# Appendix: Alloy scattering in a confined In$_x$Ga$_{1-x}$As sheet and the volume per random site

## Model and conventions

The sheet is a zinc-blende crystal with faces normal to a cubic axis, thickness $W=$ 7 nm and indium fraction $x=$ 0.53. Indium and gallium share the cation sublattice at random, each site independently of the others. Arsenic fills the anion sublattice, which carries no disorder.

The cubic cell of edge $a$ holds four cation sites. Cation planes are spaced by $a/2$, with two sites per area $a^2$ in each. The model assumes $N=$ 24 cation planes, with the walls half a plane spacing outside the outermost planes, so that $W=Na/2$ and $a=$ 0.583 nm.

Electrons have an isotropic parabolic mass $m$, assumed to be 0.05 times the free-electron mass. The walls are infinitely high, and the states of the lowest subband, normalised in a sheet of area $A$ with periodic boundary conditions in the plane, are

$$
\psi_{\mathbf k}(\mathbf r,z)=\frac{e^{i\mathbf k\cdot\mathbf r}}{\sqrt A}\,\varphi(z),\qquad \varphi(z)=\sqrt{\frac2W}\,\sin\frac{\pi z}{W}. \tag{1}
$$

The alloy potential $U$ is defined by the band edge of the averaged crystal: a uniform change $\delta x$ of the indium fraction shifts this edge by $U\,\delta x$. Its magnitude is assumed to be 0.5 eV, and its sign drops out because the rate contains $U^2$. The averaged crystal is contained in the band edge and in $m$, so that scattering comes from deviations from the average. These deviations are treated as point potentials, and the rate is taken from Fermi's golden rule, averaged over the disorder.

The kinetic energy $E=\frac{1}{2}\hbar^2k^2/m$ is kept below the spacing of the two lowest subbands,

$$
E<\frac{3\pi^2\hbar^2}{2mW^2}, \tag{2}
$$

which is 460 meV here. Elastic scattering then ends in the lowest subband.

One sum is needed repeatedly. Let $M$ equally spaced layers lie at $z_l=(l+\frac{1}{2})W/M$, with $l=0,\dots,M-1$. From $\sin^4\theta=\frac{3}{8}-\frac{1}{2}\cos(2\theta)+\frac{1}{8}\cos(4\theta)$, and because both cosine sums vanish as geometric series for $M\ge3$,

$$
\sum_{l=0}^{M-1}\varphi^4(z_l)=\frac{4}{W^2}\,\frac{3M}{8}=\frac{3M}{2W^2}. \tag{3}
$$

The continuum integral $\int_0^W\varphi^4\,dz=(3/2)/W$ gives the same value when multiplied by the layer density $M/W$.

## An attempt that is wrong

**This section contains an error, and its final result is wrong.**

The crystal is built from cubic cells of volume $v=a^3$. Let each cell $C$ have a random variable $s_C$, equal to 1 with probability $x$ (indium) and to 0 with probability $1-x$ (gallium). The deviation $c_C=s_C-x$ has

$$
\overline{c_C}=0,\qquad \overline{c_Cc_{C'}}=x(1-x)\,\delta_{CC'}. \tag{4}
$$

A cell contributes a point potential of strength $Uv$, so that

$$
\Delta V(\mathbf r,z)=Uv\sum_C c_C\,\delta(\mathbf r-\mathbf r_C)\,\delta(z-z_C). \tag{5}
$$

The strength appears to be confirmed by the definition of $U$. A uniform change $\delta x$ gives each cell the strength $Uv\,\delta x$. There are $1/v$ cells per unit volume, and the mean potential changes by $U\,\delta x$, as required.

The cells form $M=N/2$ layers of thickness $W/M$, each with $AW/(Mv)$ cells. With equations (3) and (4), the mean square matrix element is

$$
\overline{|V_{\mathbf k'\mathbf k}|^2}
=\frac{U^2v^2}{A^2}\,x(1-x)\,\frac{AW}{Mv}\,\frac{3M}{2W^2}
=\frac{3x(1-x)\,vU^2}{2WA}. \tag{6}
$$

Scattering conserves spin, and the density of final states per spin is $Am/(2\pi\hbar^2)$. The golden rule then gives

$$
\left(\frac1\tau\right)_{\text{wrong}}=\frac{2\pi}{\hbar}\,\frac{3x(1-x)\,vU^2}{2WA}\,\frac{Am}{2\pi\hbar^2}
=\frac{3m\,x(1-x)\,a^3U^2}{2W\hbar^3}. \tag{7}
$$

For the model sheet this is 2.64 × 10¹² s$^{-1}$. **This value is wrong.**

## The symptom

The attempt uses the cubic cell, but a crystal can be divided into repeat cells in many ways. Nothing in equations (4) to (7) singles out the cubic one. A primitive cell has volume $a^3/4$ and forms $N$ layers. Two cubic cells joined side by side in the plane have twice the volume $a^3$ and form $N/2$ layers. Equation (3) applies to both choices, and the same steps give a rate proportional to the chosen volume:

| Repeat cell | Cation sites | Volume (nm³) | Rate from the attempt (s⁻¹) |
|---|---:|---:|---:|
| Primitive | 1 | 0.0496 | 6.60 × 10¹¹ |
| Cubic | 4 | 0.198 | 2.64 × 10¹² |
| Two cubic cells | 8 | 0.397 | 5.28 × 10¹² |

The sheet, its composition and its disorder are the same in all three rows. A scattering rate cannot depend on how the crystal is divided on paper, so the attempt contains an error.

The check on the mean potential could not reveal it. In that check the strength $Uv$ is multiplied by the density $1/v$, and the volume cancels. The scattering rate depends on the variance, where the squared strength $U^2v^2$ is multiplied by $1/v$, and one factor of $v$ remains.

## The faulty line

The faulty line is equation (4). It gives one random variable to a cell that contains four independently occupied cation sites. This forces all four sites to hold the same element.

For independent sites the probability of such a uniform cell is

$$
P_{\text{uniform}}=x^4+(1-x)^4, \tag{8}
$$

which is 0.128 at the given composition. Equation (4) sets this probability to 1.

The correct cell variable is the deviation of the cell's mean composition,

$$
c_C=\frac14\sum_{j=1}^{4}(s_j-x),\qquad
\overline{c_C^2}=\frac{1}{4^2}\,4x(1-x)=\frac{x(1-x)}{4}. \tag{9}
$$

The variance in equation (4) is therefore four times too large. Replacing it by equation (9) changes the factor $a^3$ in equation (7) to $a^3/4$. This is the volume per randomly occupied site,

$$
\Omega=\frac{a^3}{4}. \tag{10}
$$

The same replacement removes the dependence on the repeat cell. A cell with $g$ random sites has volume $v=g\Omega$ and composition variance $x(1-x)/g$. The product of the two is $\Omega x(1-x)$ for every $g$.

## The mended derivation

The derivation can be carried out site by site, without grouping sites into cells. Let $s_j=1$ if cation site $j$ holds indium and $s_j=0$ if it holds gallium, and let $c_j=s_j-x$. Independence of the sites gives

$$
\overline{c_j}=0,\qquad \overline{c_jc_l}=x(1-x)\,\delta_{jl}. \tag{11}
$$

Let $S$ be the strength of the point potential at one site. A uniform change $\delta x$ shifts the mean potential by $S\,\delta x/\Omega$, since there are $1/\Omega$ random sites per unit volume. The definition of $U$ requires this shift to be $U\,\delta x$. Hence $S=U\Omega$, and

$$
\Delta V(\mathbf r,z)=U\Omega\sum_j c_j\,\delta(\mathbf r-\mathbf r_j)\,\delta(z-z_j). \tag{12}
$$

**Matrix element.** With $\mathbf q=\mathbf k'-\mathbf k$, the states of equation (1) give

$$
V_{\mathbf k'\mathbf k}=\frac{U\Omega}{A}\sum_j c_j\,\varphi^2(z_j)\,e^{-i\mathbf q\cdot\mathbf r_j}. \tag{13}
$$

The square contains a double sum over sites. By equation (11), the terms with two different sites average to zero. In the remaining terms the phase factors cancel:

$$
\overline{|V_{\mathbf k'\mathbf k}|^2}=\frac{U^2\Omega^2}{A^2}\,x(1-x)\sum_j\varphi^4(z_j). \tag{14}
$$

**Sum over sites.** Each of the $N$ planes has area $A$ and holds two sites per area $a^2$. Equation (3) with $M=N$, together with $W=Na/2$, gives

$$
\sum_j\varphi^4(z_j)=\frac{2A}{a^2}\,\frac{3N}{2W^2}
=\frac{4}{a^3}\,\frac{3A}{2W}=\frac{A}{\Omega}\,\frac{3}{2W}. \tag{15}
$$

The mean square matrix element becomes

$$
\overline{|V_{\mathbf k'\mathbf k}|^2}=\frac{3x(1-x)\,\Omega U^2}{2WA}. \tag{16}
$$

It does not depend on $\mathbf q$.

**Final states.** For large $A$, the sum over final wavevectors at fixed spin is

$$
\sum_{\mathbf k'}\delta(E-E')=\frac{A}{(2\pi)^2}\int_0^\infty 2\pi k'\,dk'\,\delta\!\left(E-\frac{\hbar^2k'^2}{2m}\right)=\frac{Am}{2\pi\hbar^2}. \tag{17}
$$

**Rate.** The golden rule combines equations (16) and (17):

$$
\boxed{\;\frac1\tau=\frac{2\pi}{\hbar}\sum_{\mathbf k'}\overline{|V_{\mathbf k'\mathbf k}|^2}\,\delta(E-E')
=\frac{3m\,x(1-x)\,\Omega U^2}{2W\hbar^3},\qquad \Omega=\frac{a^3}{4}\;} \tag{18}
$$

Neither factor depends on $E$, so the rate is independent of energy throughout the range of equation (2).

**Momentum relaxation.** The momentum relaxation rate weights each scattering event by $1-\cos\theta$, where $\theta$ is the angle between $\mathbf k$ and $\mathbf k'$. Since equation (16) is independent of $\theta$, the weight is averaged uniformly over the circle and equals 1. Equation (18) is therefore also the momentum relaxation rate.

## Size of the error

Dividing equation (7) by equation (18) gives

$$
\frac{(1/\tau)_{\text{wrong}}}{1/\tau}=\frac{a^3}{\Omega}=4. \tag{19}
$$

The factor is the number of random sites in the cubic cell. It contains neither $W$ nor $m$, $x$ or $U$, so the assumed parameters affect the two rates but not their ratio.

If alloy scattering is the sole scattering process, the Boltzmann equation with an energy-independent $\tau$ and a parabolic band gives the low-field mobility $\mu=e\tau/m$, where $e$ is the elementary charge. The results for the model sheet are:

| Quantity | With $a^3$ (wrong) | With $\Omega=a^3/4$ |
|---|---:|---:|
| Volume (nm³) | 0.198 | 0.0496 |
| Scattering rate (s⁻¹) | 2.64 × 10¹² | 6.60 × 10¹¹ |
| Relaxation time (ps) | 0.379 | 1.51 |
| Alloy-limited mobility (cm² V⁻¹ s⁻¹) | 1.33 × 10⁴ | 5.33 × 10⁴ |

The slip thus lowers the alloy-limited mobility to one quarter of its value in the model.

Two further consequences follow from equation (18). First, the rate varies as $1/W$ at fixed $m$, $x$, $a$ and $U$. The wrong rate for the 7 nm sheet is therefore the correct rate for a sheet of thickness $W/4$, or 1.75 nm. The slip imitates a much stronger confinement.

The plot below shows the wrong and the correct rate against sheet thickness on logarithmic axes, with $m$, $x$, $a$ and $U$ held at their values for the model sheet. The two lines are parallel, and the horizontal line marks the wrong rate at 7 nm, which the correct rate reaches only at 1.75 nm.

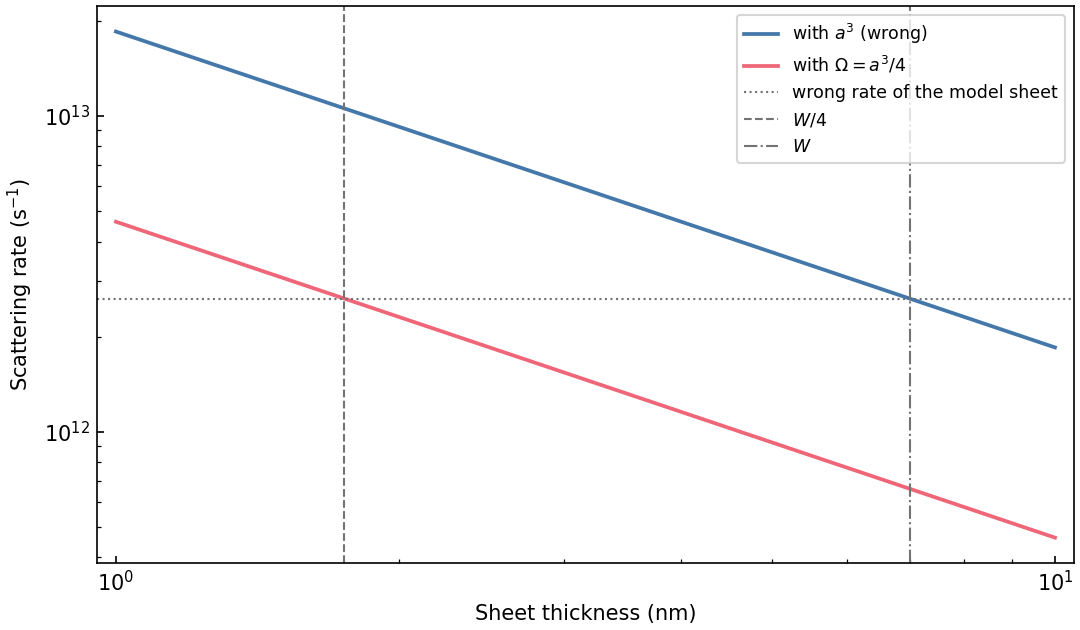

Second, suppose that $U$ is inferred from a known alloy scattering rate. The rate fixes the product of $U^2$ and the volume. Using $a^3$ in place of $a^3/4$ then returns half the correct magnitude of $U$. If this halved value is later combined with the correct $\Omega$, the predicted rate is one quarter of the correct one. A value of $U$ must therefore be used with the volume for which it was inferred, or be converted so that $U^2$ times the volume stays fixed.